# How the large-momentum tail of an electron gas responds to density, coupling, spin and dimension

I take a homogeneous electron gas as a model for the conduction electrons of sodium, and ask what happens to the far tail of its Compton profile when one condition is changed. The conditions are the density, the range of screening, the permittivity, the spin polarisation and the dimension. For each I first predict the sign and size of the effect by reasoning, and then calculate it.

## Premises and conventions

The electrons are non-relativistic, have a parabolic band of mass $m$, and move in a uniform neutralising background without a lattice or core electrons. They repel through $e^2/r$, where $e^2=q_e^2/(4\pi\varepsilon_0\varepsilon)$, $q_e$ is the elementary charge and the relative permittivity $\varepsilon$ is a constant. The length $a=\hbar^2/(me^2)$ equals the Bohr radius $a_B$ for the free-electron mass and $\varepsilon=1$.

The gas is in a homogeneous, isotropic ground state with spin densities $\rho_\uparrow$ and $\rho_\downarrow$, total density $\rho$ and polarisation $\zeta=(\rho_\uparrow-\rho_\downarrow)/\rho$. In three dimensions I define $R$ by $4\pi R^3\rho/3=1$ and put $r_s=R/a$. The symbol $k_F$ denotes the Fermi wave number of the unpolarised gas of the same total density, so that

$$k_F=(3\pi^2\rho)^{1/3},\qquad k_Fa=\frac{1}{\lambda r_s},\qquad \lambda=\left(\frac{4}{9\pi}\right)^{1/3},$$

with $\lambda$ = 0.521.

The occupation $n_\sigma(k)$ of a plane wave of spin $\sigma$ is normalised by $\int n_\sigma\,d^3k/(2\pi)^3=\rho_\sigma$. The density of pairs at separation $r$ is $\rho_\sigma\rho_{\sigma'}g_{\sigma\sigma'}(r)$, and I write $G=g_{\uparrow\downarrow}(0)$ for the contact value of antiparallel spins. The Pauli principle gives $g_{\sigma\sigma}(0)=0$, so the spin-averaged contact value is $g(0)=(1-\zeta^2)G/2$.

I define the Compton profile as the momentum distribution per electron projected on one axis, with $\hbar q$ the momentum along that axis:

$$J(q)=\frac1\rho\sum_\sigma\int\frac{d^2k_\perp}{(2\pi)^3}\,n_\sigma=\frac{1}{4\pi^2\rho}\sum_\sigma\int_{|q|}^\infty k\,n_\sigma(k)\,dk. \tag{1}$$

Its integral over all $q$ is 1, and the free unpolarised gas has the peak value $J_{\rm free}(0)=3/(4k_F)$.

By the tail I mean the leading term as $k$ or $q$ tends to infinity with everything else fixed. A number quoted at finite $q$ is the value of that term. I take as a premise that this term comes from the configurations in which two electrons meet, and not from those in which three meet at once.

## The tail follows from the cusp

Two electrons at separation $\mathbf r$ have reduced mass $m/2$, so the part of the Hamiltonian that is singular at contact is $(\hbar^2/m)\,[-\nabla^2+1/(ar)]$. In $d$ dimensions I write the component of angular momentum $l$ near contact as $r^lY_l\,(1+\beta r)$, where $Y_l$ is the angular harmonic. The function $r^lY_l$ has zero Laplacian, while $\nabla^2(r^{l+1}Y_l)=(2l+d-1)\,r^{l-1}Y_l$. The terms in $r^{l-1}$ must cancel in the Schrödinger equation, which gives the cusp condition

$$\beta=\frac{1}{(2l+d-1)\,a}. \tag{2}$$

An antiparallel pair can meet with $l=0$, and in three dimensions its wave function then contains the non-analytic factor $1+r/(2a)$. The large-$k$ behaviour of a Fourier transform is set by the leading non-analytic term, so I need the transform of $r$. With a convergence factor it is

$$\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,r\,e^{-\eta r}=\frac{8\pi(3\eta^2-k^2)}{(k^2+\eta^2)^3}\;\xrightarrow{\ \eta\to0\ }\;-\frac{8\pi}{k^4}. \tag{3}$$

The cusp therefore contributes $-4\pi/(ak^4)$ times the wave function at contact. In magnitude this factor is the Coulomb transform $4\pi e^2/k^2$ divided by $\hbar^2k^2/m$, the kinetic energy of a pair with wave vectors $\pm\mathbf k$.

For $N_\sigma$ electrons of spin $\sigma$ in a volume $\Omega$, with electron 1 among them and $\Psi$ normalised,

$$n_\sigma(k)=\frac{N_\sigma}{\Omega}\int d^3r_2\cdots d^3r_N\left|\int d^3r_1\,e^{-i\mathbf k\cdot\mathbf r_1}\Psi\right|^2 .$$

At large $k$ the inner integral becomes

$$-\frac{4\pi}{ak^4}\sum_j e^{-i\mathbf k\cdot\mathbf r_j}\,\Psi(\mathbf r_1=\mathbf r_j),$$

where $j$ runs over the electrons of opposite spin. Partners of the same spin have $\Psi=0$ at contact, so their non-analytic term carries one more power of $r$ and its transform one more power of $1/k$.

In the square, the cross terms between different $j$ oscillate and vanish as $k\to\infty$ by the Riemann–Lebesgue lemma. The diagonal terms, with the prefactor $N_\sigma/\Omega$, add up to the antiparallel pair density at contact. Hence, for either spin,

$$n_\sigma(k)\to\rho_\uparrow\rho_\downarrow\,G\left(\frac{4\pi}{ak^4}\right)^2. \tag{4}$$

For the unpolarised gas I insert $\rho_\sigma=k_F^3/(6\pi^2)$ and $G=2g(0)$:

$$n_\sigma(k)\to C\left(\frac{k_F}{k}\right)^8,\qquad C=\frac{8}{9\pi^2}\,(\lambda r_s)^2\,g(0). \tag{5}$$

Putting (4) into (1), with $\rho_\uparrow\rho_\downarrow=\rho^2(1-\zeta^2)/4$ and $\int_q^\infty k^{-7}dk=1/(6q^6)$, gives the Compton tail

$$J(q)\to\frac{B}{q^6},\qquad B=\frac{\rho\,(1-\zeta^2)\,G}{3a^2}. \tag{6}$$

The coefficient $B$ measures the tail at a fixed momentum. For $\zeta=0$ we have $C=4B/k_F^5$, so that $J(q)/J_{\rm free}(0)\to(C/3)(k_F/q)^6$. Thus $C$ measures the tail relative to the free peak height, at a fixed ratio $q/k_F$.

## A model for the contact value

Equation (6) leaves $G$ to be supplied. I model it as $|\psi(0)/\psi(\infty)|^2$, where $\psi$ is the zero-energy s wave of a pair in the screened potential

$$V(r)=\frac{e^2\kappa}{e^{\kappa r}-1},\qquad \kappa=\frac{b}{R}.$$

The pure number $b$ is an assumed parameter that ties the screening length to the spacing of the electrons. Since $V\to e^2/r$ at contact, the model obeys the cusp condition (2).

With $u=r\psi$, $y=1-e^{-\kappa r}$ and $s^2=1/(\kappa a)=r_s/b$, the radial equation $d^2u/dr^2=(m/\hbar^2)Vu$ becomes

$$y(1-y)\frac{d^2u}{dy^2}-y\frac{du}{dy}-s^2u=0.$$

The series $u=\sum_{j\ge1}c_jy^j$ solves it if $(j+1)\,c_{j+1}=(1+s^2/j^2)\,j\,c_j$. With $c_1=1$, Euler's product for the hyperbolic sine gives

$$\lim_{j\to\infty}j\,c_j=\prod_{i=1}^\infty\left(1+\frac{s^2}{i^2}\right)=\frac{\sinh\pi s}{\pi s}\equiv P.$$

Near contact $u\to\kappa r$, while far away $u\to-P\ln(1-y)=P\kappa r$. Thus $\psi(0)/\psi(\infty)=1/P$, and

$$G=\left(\frac{z}{\sinh z}\right)^2,\qquad z=\pi\sqrt{\frac{r_s}{b}},\qquad \gamma\equiv-\frac{\partial\ln G}{\partial\ln r_s}=z\coth z-1. \tag{7}$$

The slope $\gamma$ vanishes at $z=0$ and increases with $z$, because $d\gamma/dz=(\sinh z\cosh z-z)/\sinh^2z$ is positive.

Two tools for the predictions follow. First, $G$ depends on the combination $R/(ab)$, so a small change of conditions gives

$$d\ln B=-(3+\gamma)\,d\ln R-(2-\gamma)\,d\ln a+\gamma\,d\ln b+d\ln(1-\zeta^2). \tag{8}$$

Second, if $r_s/b$ is divided by a finite factor $t>1$, the slope along the way stays between zero and its starting value $\gamma$. With a prime marking the changed state,

$$1<\frac{G'}{G}<t^{\gamma}. \tag{9}$$

## The reference state

For the model metal I assume $r_s$ = 4 and $b$ = 4, together with the free-electron mass, $\varepsilon=1$ and $\zeta=0$. All the numbers that rest on these choices belong to the model and are not properties of sodium.

The density is 2.52 × 10²² cm⁻³ and $k_F$ = 9.07 nm⁻¹. Equation (7) gives $G$ = 0.0740, so that $g(0)$ = 0.0370, and the slope is $\gamma$ = 2.15. The tail coefficients are $C$ = 0.0145 and $B$ = 222 nm⁻⁵. At the reference point $q/k_F$ = 5, the tail is 3.09 × 10⁻⁷ times the free peak height $J_{\rm free}(0)$.

## Change 1: the density

### Warming

I warm the metal from room temperature by $\Delta T$ = 50 K. For its expansion I use the compiled room-temperature linear coefficient of sodium, $\alpha_L$ = 71 ppm/K (as listed by Wikipedia), and hold it constant over the interval. I let the temperature act through the volume, with the electron number fixed and the gas kept in its ground state. Then $R$ grows by the fraction $\delta=\alpha_L\Delta T$ = 0.355 %.

**Reasoning.** Each electron has fewer antiparallel partners per unit volume, which costs $3\delta$. The repulsion also reaches farther, which lowers the contact value by the fraction $\gamma\delta$. Both effects weaken the tail at fixed momentum, and (8) predicts a relative change of $-(3+\gamma)\delta$ = −1.83 %.

For the reduced coefficient $C$ there are two further effects, since $k_F$ falls by the fraction $\delta$. At fixed $q/k_F$ the point of observation moves to a smaller momentum, which adds $6\delta$. The free peak height $3/(4k_F)$, by which the tail is divided, rises, which costs $\delta$. Together they give the $5\delta$ of the factor $k_F^{-5}$ in $C$. I therefore predict a relative change in $C$ of $(2-\gamma)\delta$ = −0.0544 %, which is negative because $\gamma$ exceeds 2 in the reference state.

**Calculation.** Evaluating (5), (6) and (7) at $r_s(1+\delta)$, I find that $B$ changes by −1.81 % and $C$ by −0.0553 %. The response of the reduced coefficient is less than a tenth of the response at fixed momentum.

### Compression to half the volume

**Reasoning.** Halving the volume doubles $\rho$ and divides $r_s$ by $t=2^{1/3}$. By (6) and (9) the tail must grow by more than a factor of 2 and by less than $2^{1+\gamma/3}$ = 3.29.

**Calculation.** The compressed gas has $r_s$ = 3.17 and $G$ = 0.117. This gives $B'/B$ = 3.16, inside the predicted interval.

## Change 2: the range of screening

I return to the reference density and shorten the screening length by raising the assumed $b$ to 5.

**Reasoning.** The potential keeps its $e^2/r$ singularity, so the cusp and the power $q^{-6}$ are unchanged. A repulsion of shorter range lets more of the pair amplitude reach contact, so the tail must grow. Equation (9) with $t=b'/b$ limits the growth to a factor of 1.62.

**Calculation.** Equation (7) now gives $G$ = 0.115, and $B'/B$ = 1.56. The slope drops to $\gamma$ = 1.83, which is below 2.

Because the slope has crossed 2, I repeat the warming with the new $b$. The coefficient $B$ changes by −1.70 %, with the same sign as before. The coefficient $C$ now rises by 0.0593 %, whereas before it fell.

The two signs thus have different standing. By (6), expansion lowers $B$ for any contact value that grows more slowly than $r_s^3$. The sign of the change in $C$ is that of $2-\gamma$, and at this density it depends on the assumed screening length.

## Change 3: the permittivity

I double $\varepsilon$ at fixed density, mass and $b$, which doubles $a$ and halves $r_s$. I do this for the reference gas and for a model doped semiconductor with one isotropic valley. For the semiconductor I assume a band mass of 0.1 free-electron masses, $\varepsilon$ = 12 and an electron density of 10¹⁸ cm⁻³, with $b$ as in the reference state. These values give $a$ = 6.35 nm, $r_s$ = 0.977 and $\gamma$ = 0.698.

**Reasoning.** A weaker repulsion makes the cusp shallower, and its square $1/a^2$ falls by a factor of 4. It also lets the electrons meet more often, which raises $G$. The two effects compete, and (9) with $t=2$ gives

$$\frac14<\frac{B'}{B}<2^{\gamma-2}.$$

For the semiconductor the upper limit is 0.406, so its tail must fall. For the reference gas the upper limit is 1.11, so the inequality leaves the sign open.

To decide it I use (8), by which $B$ at fixed density grows with the coupling $1/a$ while $\gamma<2$ and falls once $\gamma>2$. Since $\gamma$ increases with $r_s$, there is a single maximum, located at $z\coth z=3$. The root is $z$ = 2.98, which corresponds to $r_s$ = 3.61.

The reference gas lies on the strong-coupling side of this maximum, so a small increase of $\varepsilon$ strengthens its tail. A doubling carries it across the maximum, with most of the path in $\ln r_s$ lying on the weak-coupling side. I therefore expect a net fall, smaller than that of the semiconductor.

**Calculation.** In the semiconductor $G$ rises from 0.474 to 0.679, and $B'/B$ = 0.359. In the reference gas $G$ rises from 0.0740 to 0.238, and $B'/B$ = 0.803. For the reference gas, a small increase and a doubling of the permittivity thus change the tail in opposite directions.

How does the tail respond when the permittivity is changed by some other factor? The figure shows $B'/B$ from (6) and (7) against $\varepsilon'/\varepsilon$ for both systems, each at fixed density and mass and with $b$ = 4. Both curves peak where $r_s$ passes through 3.61, but the reference gas starts just short of its maximum, at $\varepsilon'/\varepsilon$ = 1.11, whereas the semiconductor starts far beyond its own, at 0.271, and is already on the falling side.

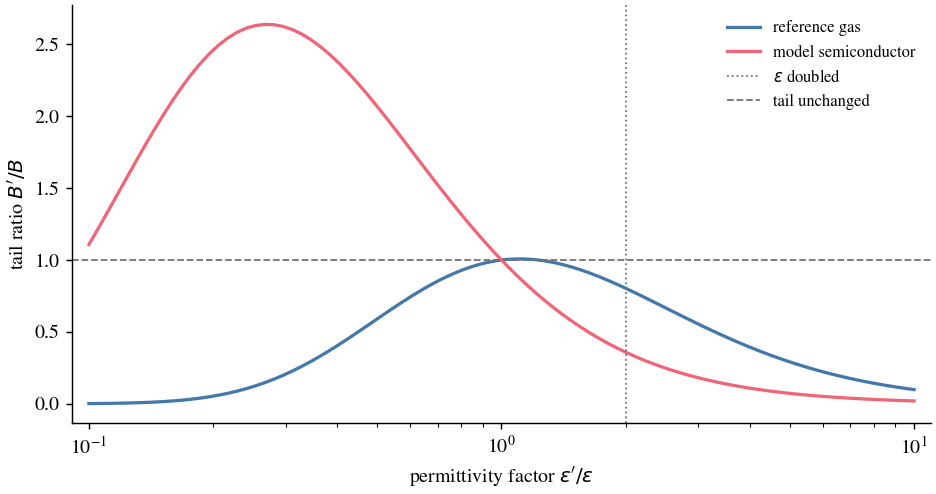

## Change 4: the spin polarisation

### Partial polarisation

I impose $\zeta$ = 0.5 at fixed total density. In the model $\kappa$ is set by the total density, so $G$ does not change.

**Reasoning.** The tail counts antiparallel pairs, and their number is largest for equal spin populations. Reversing all spins leaves $J$ unchanged, so there is no term linear in $\zeta$. I predict a fall proportional to $\zeta^2$, with the same power of $q$.

**Calculation.** Equation (6) gives $B'/B=1-\zeta^2$ = 0.750. By (4) the two spin species have identical tails, since each close pair puts one electron of either spin at large momentum. Counted per electron of its own species, the minority tail exceeds the majority tail by the factor $(1+\zeta)/(1-\zeta)$ = 3.0.

### Full polarisation

**Reasoning.** At $\zeta=1$ the coefficient $B$ vanishes, and the tail must come from parallel pairs. Such a pair meets with $l=1$, and its wave function grows from zero with a slope set by the relative wave number, which is of order $k_F$. The extra power of $r$ costs a factor of order $k_F/k$ in the amplitude. I predict $n\propto k^{-10}$ and $J\propto q^{-8}$, with a suppression of order $(k_F/q)^2$, which is 0.040 at the reference point.

**Calculation.** By (2) the wave function near contact is $(\mathbf w\cdot\mathbf r)\,[1+r/(4a)]$, where the vector $\mathbf w$ depends on the remaining coordinates. Multiplication by $\mathbf r$ acts as $i\nabla_k$ on the transform (3), so the non-analytic term transforms into

$$\frac{i}{4a}\,\mathbf w\cdot\nabla_k\left(-\frac{8\pi}{k^4}\right)=\frac{8\pi i\,\mathbf w\cdot\mathbf k}{ak^6}.$$

The sum over partners and the integral over the remaining coordinates turn $|\mathbf w\cdot\mathbf r|^2$ into the pair density $\rho^2g''(0)\,r^2/2$, where $g''(0)$ is the curvature of $g_{\uparrow\uparrow}$ at contact. By isotropy the same operations turn $|\mathbf w\cdot\mathbf k|^2$ into $\rho^2g''(0)\,k^2/2$. With (1) this gives

$$n_\uparrow(k)\to\frac{32\pi^2\rho^2g''(0)}{a^2k^{10}},\qquad J(q)\to\frac{\rho\,g''(0)}{a^2q^8}. \tag{10}$$

The ratio to the unpolarised tail (6) is $3g''(0)/(Gq^2)$.

The s-wave model (7) does not supply $g''(0)$, so I evaluate the ratio in the limit $r_s\to0$, with the pair functions of the free gas. There $G=1$ and

$$g_{\uparrow\uparrow}=1-\left[\frac{3(\sin x-x\cos x)}{x^3}\right]^2=\frac{x^2}{5}+O(x^4),$$

where $x=2^{1/3}k_Fr$ contains the Fermi wave number of the polarised gas. Hence $g''(0)=\tfrac25\,2^{2/3}k_F^2$, and

$$\frac{J_{\zeta=1}}{J_{\zeta=0}}\to\frac65\,2^{2/3}\left(\frac{k_F}{q}\right)^2. \tag{11}$$

At the reference point this is 0.0762, or 1.90 times the order-of-magnitude estimate.

## Change 5: the dimension

I confine the unpolarised electrons to a channel of zero thickness, keeping the interaction $e^2/r$ and the same $a$ and $k_F$. The sheet density is then $\rho_2=k_F^2/(2\pi)$, which for the model semiconductor is 1.52 × 10¹² cm⁻². I call the antiparallel contact value in the plane $G_2$.

**Reasoning.** In a plane the Coulomb transform is $2\pi e^2/k$, which falls more slowly by one power of $k$, while the kinetic energy of the pair is unchanged. The occupation should therefore fall as $k^{-6}$. The projection now integrates over one transverse direction and raises the power by one, so I predict $J\propto q^{-5}$. The planar tail should exceed the bulk tail by a factor proportional to $q/k_F$.

**Calculation.** Equation (2) with $d=2$ and $l=0$ gives the cusp $1+r/a$. The planar counterpart of (3) is

$$\int d^2r\,e^{-i\mathbf k\cdot\mathbf r}\,r\,e^{-\eta r}=\frac{2\pi(2\eta^2-k^2)}{(k^2+\eta^2)^{5/2}}\;\xrightarrow{\ \eta\to0\ }\;-\frac{2\pi}{k^3}.$$

The counting of pairs is the same as for (4), so

$$n_\sigma(k)\to\frac{\rho_2^2}{4}\,G_2\left(\frac{2\pi}{ak^3}\right)^2=\frac{G_2}{4(k_Fa)^2}\left(\frac{k_F}{k}\right)^6. \tag{12}$$

The profile per electron is $J_2=\rho_2^{-1}\sum_\sigma\int n_\sigma\,dk_y/(2\pi)^2$. With $\int_{-\infty}^\infty(q^2+k_y^2)^{-3}dk_y=3\pi/(8q^5)$, and with $J$ the bulk tail (6), I obtain

$$J_2(q)\to\frac{3\pi\rho_2G_2}{16\,a^2q^5},\qquad \frac{J_2}{J}\to\frac{27\pi^2}{32}\,\frac{G_2}{G}\,\frac{q}{k_F}. \tag{13}$$

At the reference point the ratio is 41.6 times $G_2/G$. In the limit of weak coupling both contact values are those of the free gas, and $G_2/G=1$.

## The responses side by side

Each entry is the tail of the Compton profile after the change divided by the tail before it, at the same momentum. The last two rows hold for weak coupling at $q/k_F$ = 5. The other rows rest on the contact model (7) and are independent of $q$.

| Change | Power of $q$ afterwards | Predicted ratio | Calculated ratio |
|---|---|---|---|
| Warming by 50 K | $-6$ | 0.9817 | 0.9819 |
| Volume halved | $-6$ | between 2 and 3.29 | 3.16 |
| $b$ raised from 4 to 5 | $-6$ | between 1 and 1.62 | 1.56 |
| $\varepsilon$ doubled, model semiconductor | $-6$ | between 1/4 and 0.406 | 0.359 |
| $\varepsilon$ doubled, reference gas | $-6$ | between 1/4 and 1.11, expected below 1 | 0.803 |
| Polarisation raised to 0.5 | $-6$ | below 1 by a term in $\zeta^2$ | 0.750 |
| Full polarisation | $-8$ | of order 0.040 | 0.0762 |
| Confinement to a plane | $-5$ | above 1, proportional to $q/k_F$ | 41.6 |